\section{Onset density of the second subband in the mean-field triangular well}

\subsection{Model, conventions and result}

Electrons of charge $-e$, with $e>0$, occupy the half-space $z>0$ of a channel with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and isotropic effective mass $m$. An impenetrable barrier fills $z<0$. SI units are used, and $n$ is the sheet density. The channel has one conduction valley and twofold spin degeneracy, and the temperature is zero.

The channel contains no charge other than the electrons, and the field vanishes deep inside it. If $\rho(z)$ is the number density of electrons, Gauss's law gives the field along $+z$,
\begin{equation}
F(z)=\frac{e}{\varepsilon}N(z),\qquad N(z)=\int_z^\infty \rho(z')\,dz',\qquad N(0)=n .
\label{eq:gauss}
\end{equation}
The mean-field triangular well replaces $F(z)$ by its average over the electrons. Since $\rho=-dN/dz$,
\begin{equation}
F=\frac1n\int_0^\infty \rho(z)F(z)\,dz
=-\frac{e}{\varepsilon n}\int_0^\infty N\frac{dN}{dz}\,dz
=\frac{en}{2\varepsilon}.
\label{eq:field}
\end{equation}
This average depends on the total density $n$ and not on the shape of $\rho$. The potential energy is $eFz$ for $z>0$. Subband $i$ has the energies $E_i+\hbar^2k^2/2m$, where $k$ is the in-plane wave number.

Let $a_1$ and $a_2$ be the first two zeros of the Airy function $\mathrm{Ai}$, counted from the origin along the negative axis, and define
\begin{equation}
\delta=|a_2|-|a_1|,\qquad a_B=\frac{4\pi\varepsilon\hbar^2}{me^2}.
\label{eq:defs}
\end{equation}
Their values are $|a_1|=2.3381$, $|a_2|=4.0879$ and $\delta=1.7498$. The second subband starts to fill at
\begin{equation}
n_c=\frac{2}{\pi}\frac{\delta^3}{a_B^2}=\frac{3.411}{a_B^2}.
\label{eq:result}
\end{equation}
Two derivations follow. The first solves the Schr\"odinger equation in position space and compares the Fermi level with the second subband edge. The second finds the spectrum from a Fourier transform and the filling from a minimum of the energy.

\subsection{First derivation: position space and Fermi level}

\paragraph{Subband edges.} The envelope function $\psi(z)$ obeys
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+eFz\,\psi=E\psi,\qquad \psi(0)=0,
\label{eq:schrod}
\end{equation}
and is square-integrable. Define the length $\ell$ and the scaled energy $\lambda$ by
\begin{equation}
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad
E=\lambda\,eF\ell=\lambda\,\frac{\hbar^2}{2m\ell^2}.
\label{eq:scale}
\end{equation}
With $w=z/\ell-\lambda$, equation \eqref{eq:schrod} becomes $d^2\psi/dw^2=w\psi$. Its general solution is a combination of $\mathrm{Ai}(w)$ and $\mathrm{Bi}(w)$. The function $\mathrm{Bi}$ grows without bound as $w\to\infty$, so its coefficient is zero. The wall then requires $\mathrm{Ai}(-\lambda)=0$, hence $\lambda_i=|a_i|$ and
\begin{equation}
E_i=|a_i|\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}.
\label{eq:levels}
\end{equation}
Inserting the field \eqref{eq:field} gives the separation of the two lowest edges,
\begin{equation}
E_2-E_1=\delta\left(\frac{\hbar^2e^4n^2}{8m\varepsilon^2}\right)^{1/3}.
\label{eq:gap}
\end{equation}

\paragraph{Fermi level.} While the first subband alone is occupied, its electrons fill a disc of radius $k_F$ in the plane of wave vectors. With two spin states per wave vector,
\begin{equation}
n=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},\qquad
E_F-E_1=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2n}{m}.
\label{eq:fermi}
\end{equation}
The second subband is empty as long as $E_F\le E_2$. Its onset is the density at which $E_F=E_2$:
\begin{equation}
\frac{\pi\hbar^2n_c}{m}
=\delta\left(\frac{\hbar^2e^4n_c^2}{8m\varepsilon^2}\right)^{1/3}.
\label{eq:onset1}
\end{equation}
Cubing both sides and dividing by $n_c^2$ gives
\begin{equation}
n_c=\delta^3\,\frac{m^3}{\pi^3\hbar^6}\,\frac{\hbar^2e^4}{8m\varepsilon^2}
=\frac{\delta^3m^2e^4}{8\pi^3\varepsilon^2\hbar^4}.
\label{eq:ncraw}
\end{equation}
The definition of $a_B$ implies $m^2e^4/(\varepsilon^2\hbar^4)=16\pi^2/a_B^2$, and \eqref{eq:ncraw} becomes \eqref{eq:result}.

\paragraph{Direction of the crossing.} The energy in \eqref{eq:fermi} grows as $n$, whereas the separation \eqref{eq:gap} grows as $n^{2/3}$. Their ratio equals one at $n_c$, so
\begin{equation}
\frac{\pi\hbar^2n/m}{E_2-E_1}=\left(\frac{n}{n_c}\right)^{1/3}.
\label{eq:ratio}
\end{equation}
For $n<n_c$ the first subband holds all electrons below $E_2$. For $n>n_c$ it cannot do so, and the second subband is occupied. There is one onset, and it is crossed with rising density.

\subsection{Second derivation: Fourier transform and energy minimum}

\paragraph{Spectrum.} In the variable $u=z/\ell$ the envelope $f(u)$ obeys
\begin{equation}
-f''+uf=\lambda f\quad(u>0),\qquad f(0)=0 .
\label{eq:dimless}
\end{equation}
Because $u-\lambda$ grows without bound, a square-integrable solution decays faster than any exponential, together with its derivative. The transform
\begin{equation}
\varphi(k)=\int_0^\infty e^{-iku}f(u)\,du
\label{eq:ft}
\end{equation}
therefore exists and is differentiable. In this paragraph $k$ is dimensionless and conjugate to $u$. Let $s=f'(0)$. It is nonzero, since $f(0)=f'(0)=0$ would make $f$ vanish everywhere. Two integrations by parts give
\begin{equation}
\int_0^\infty e^{-iku}(-f'')\,du=s+k^2\varphi,\qquad
\int_0^\infty e^{-iku}uf\,du=i\varphi'.
\label{eq:parts}
\end{equation}
Here the first identity uses the two integrations, and the second follows by differentiating \eqref{eq:ft}. Equation \eqref{eq:dimless} is thus of first order in $k$:
\begin{equation}
\varphi'-i(k^2-\lambda)\varphi=is .
\label{eq:first}
\end{equation}
With $\theta(k)=k^3/3-\lambda k$ this reads
\begin{equation}
\frac{d}{dk}\left(e^{-i\theta}\varphi\right)=is\,e^{-i\theta}.
\label{eq:factor}
\end{equation}
By the Riemann--Lebesgue lemma $\varphi$ vanishes as $k\to\pm\infty$. Integrating \eqref{eq:factor} over all $k$ and using $s\ne0$ gives the condition
\begin{equation}
J(\lambda)\equiv\int_0^\infty\cos\left(\frac{k^3}{3}-\lambda k\right)dk=0 .
\label{eq:J}
\end{equation}
Rotating the path to $k=te^{i\pi/6}$ turns $J$ into an absolutely convergent integral,
\begin{equation}
J(\lambda)=\int_0^\infty e^{-t^3/3+\lambda t/2}
\cos\left(\frac{\sqrt3}{2}\lambda t-\frac{\pi}{6}\right)dt .
\label{eq:Jrot}
\end{equation}
The integral representation of the Airy function identifies $J(\lambda)=\pi\,\mathrm{Ai}(-\lambda)$, so every eigenvalue is one of the numbers $|a_i|$.

Conversely, each zero of $J$ is an eigenvalue. For such a $\lambda$ and any $s\neq0$, define
\begin{equation}
\varphi(k)=is\,e^{i\theta(k)}\int_{-\infty}^k e^{-i\theta(q)}\,dq .
\label{eq:phi}
\end{equation}
Integration by parts, together with $J(\lambda)=0$ at the upper end, gives $\varphi\to-s/k^2$ at both ends. The inverse transform $f$ is therefore continuous and square-integrable, and on the whole line it satisfies
\begin{equation}
-f''+uf-\lambda f=-s\,\delta_{\mathrm D}(u),
\label{eq:source}
\end{equation}
where $\delta_{\mathrm D}$ is Dirac's delta function. For $u<0$, set $v=\lambda-u$. By the Liouville--Green theorem a nonzero solution there behaves as $v^{-1/4}$ times a nonzero combination of $\exp(\pm2iv^{3/2}/3)$, which is not square-integrable. Hence $f=0$ for $u<0$, continuity gives $f(0)=0$, and the jump in slope gives $f'(0^+)=s$. This $f$ solves \eqref{eq:dimless}.

\paragraph{Well width and density.} Inserting $F=en/2\varepsilon$ into the definition of $\ell$ gives
\begin{equation}
\ell^3=\frac{\varepsilon\hbar^2}{me^2n}=\frac{a_B}{4\pi n},\qquad
E_2-E_1=\delta\,\frac{\hbar^2}{2m\ell^2}.
\label{eq:length}
\end{equation}

\paragraph{Energy minimum.} Let subband $i$ hold the density $n_i$. Its lowest in-plane kinetic energy per area follows from filling wave numbers up to $\sqrt{2\pi n_i}$:
\begin{equation}
\int_0^{\sqrt{2\pi n_i}}\frac{\hbar^2k^2}{2m}\,\frac{k\,dk}{\pi}
=\frac{\pi\hbar^2n_i^2}{2m}.
\label{eq:kin}
\end{equation}
At fixed total density the field \eqref{eq:field} is fixed, and moving electrons between subbands leaves the well unchanged. The energy per area of independent electrons in this well is
\begin{equation}
W=\sum_i\left(n_iE_i+\frac{\pi\hbar^2}{2m}n_i^2\right),\qquad
\sum_i n_i=n,\quad n_i\ge0 .
\label{eq:W}
\end{equation}
Start with all electrons in the first subband and transfer a small density to subband $j$. The change of $W$ per transferred electron is
\begin{equation}
\left.\frac{dW}{dn_j}\right|_{n_1=n}=E_j-E_1-\frac{\pi\hbar^2n}{m}.
\label{eq:transfer}
\end{equation}
Since $W$ is convex, the one-subband state is its minimum as long as \eqref{eq:transfer} is nonnegative for every $j\ge2$. The smallest of these derivatives belongs to $j=2$. It vanishes when
\begin{equation}
2\pi n_c\ell_c^2=\delta .
\label{eq:onset2}
\end{equation}
Eliminating $n_c$ with \eqref{eq:length} gives the well length at onset, and from it the density:
\begin{equation}
\ell_c=\frac{a_B}{2\delta},\qquad
n_c=\frac{a_B}{4\pi\ell_c^3}=\frac{2}{\pi}\frac{\delta^3}{a_B^2}.
\label{eq:final2}
\end{equation}
This is \eqref{eq:result} again.

\paragraph{Filling above onset.} With two occupied subbands, the minimum satisfies $E_2-E_1=(\pi\hbar^2/m)(n-2n_2)$. By \eqref{eq:length} the separation is proportional to $n^{2/3}$, and it equals $\pi\hbar^2n_c/m$ at onset. Therefore
\begin{equation}
n_2=\frac12\left(n-n_c^{1/3}n^{2/3}\right),\qquad
\left.\frac{dn_2}{dn}\right|_{n_c^+}=\frac16 .
\label{eq:n2}
\end{equation}
Because $E_3>E_2$, the third subband is empty in an interval above $n_c$, and \eqref{eq:n2} holds there. Just above onset, one sixth of the added density enters the second subband. At a fixed field the fraction would be one half; the rise of $E_2-E_1$ with density accounts for the difference.

\subsection{Model channel of indium gallium nitride}

Consider a model In$_x$Ga$_{1-x}$N channel with $x=0.1$ and a linearly interpolated mass,
\begin{equation}
m(x)=(1-x)\,m_{\mathrm{G}}+x\,m_{\mathrm{I}} .
\label{eq:mass}
\end{equation}
The end-point masses are assumed to be $m_{\mathrm G}=0.2\,m_e$ and $m_{\mathrm I}=0.1\,m_e$, where $m_e$ is the free-electron mass. The relative permittivity is assumed to be $\varepsilon_r=10$. The results below belong to this model.

Sheet density $n$ is varied in the plot of the energy $\pi\hbar^2n/m$, up to which the first subband would be filled if it held all electrons, and of the separation $E_2-E_1$, with $x=0.1$ and $\varepsilon_r=10$ held fixed. Below the marked density $n_c$ the separation is the larger of the two and the second subband stays empty. Above $n_c$ the order is reversed, and the second subband is occupied.

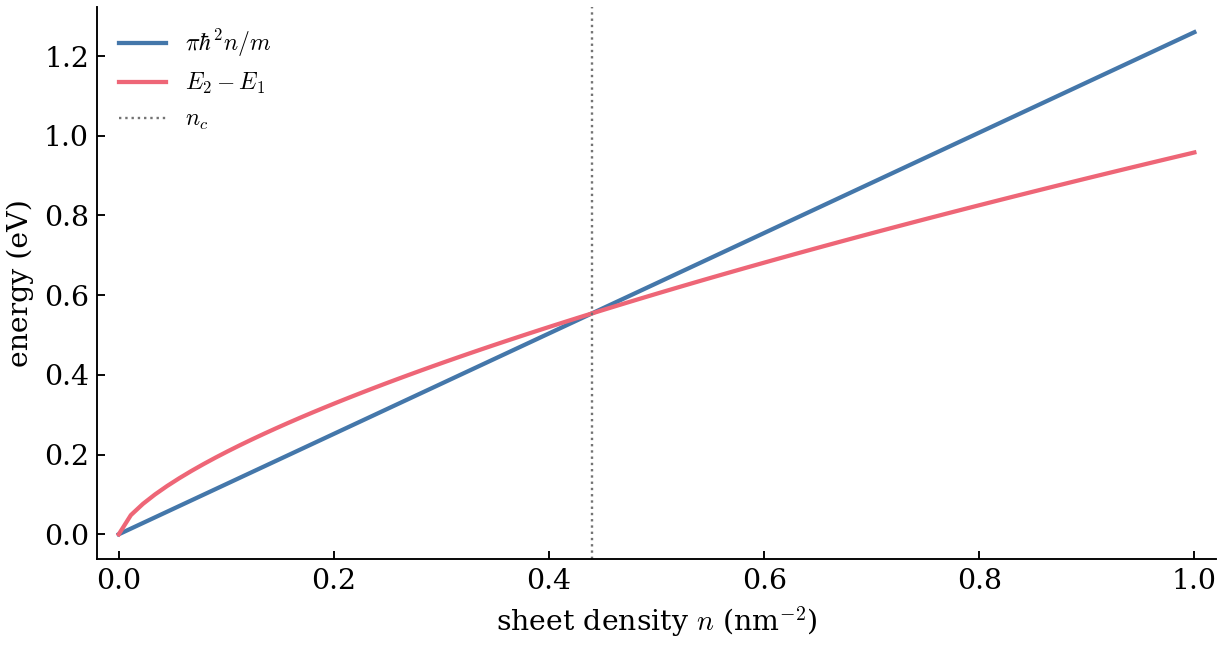

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Interpolated mass $m/m_e$ & 0.190 \\
Effective Bohr radius $a_B$ & 2.79 nm \\
Onset density $n_c$ & 0.440 nm$^{-2}$ \\
Well length at onset $\ell_c$ & 0.796 nm \\
Mean field at onset $F_c$ & 0.398 V/nm \\
Separation $E_2-E_1$ at onset & 0.554 eV \\
\hline
\end{tabular}
\end{center}

At fixed permittivity $n_c$ is proportional to $m^2$. The interpolation thus multiplies the onset density of the $x=0$ model by $[m(x)/m_{\mathrm G}]^2=0.902$.

\subsection{What each route assumes}

\paragraph{Premises of both routes.} Both use a uniform isotropic mass, parabolic in-plane dispersion, one valley, twofold spin degeneracy, an impenetrable barrier and zero temperature. Both take the electrons as independent in a linear potential whose slope follows from \eqref{eq:field}. That equation in turn requires a uniform permittivity, no other charge in the channel and zero field deep inside it.

The prefactor depends on the choice of field. If $F=\beta en/\varepsilon$ with a constant $\beta$, the right-hand side of \eqref{eq:onset1} is multiplied by $(2\beta)^{2/3}$, and the onset density becomes
\begin{equation}
n_c(\beta)=4\beta^2\,\frac{2}{\pi}\frac{\delta^3}{a_B^2}.
\label{eq:beta}
\end{equation}
The average field has $\beta=1/2$ and gives \eqref{eq:result}. The field at the interface, $\beta=1$, would give four times that density.

\paragraph{First route.} The spectrum rests on the two independent solutions of the Airy equation and on the growth of $\mathrm{Bi}$. The onset rests on a common Fermi level: states are filled in order of energy, and the second subband opens when the Fermi level reaches its edge.

\paragraph{Second route.} The spectrum rests on the decay of bound states, the Riemann--Lebesgue lemma and, for the converse, the Liouville--Green theorem. The Airy function enters as a name for the integral $J$. The onset rests on the minimum of $W$ at fixed $n$. This uses the fact that $F$ depends on the total density alone, so that a transfer between subbands leaves every $E_i$ unchanged.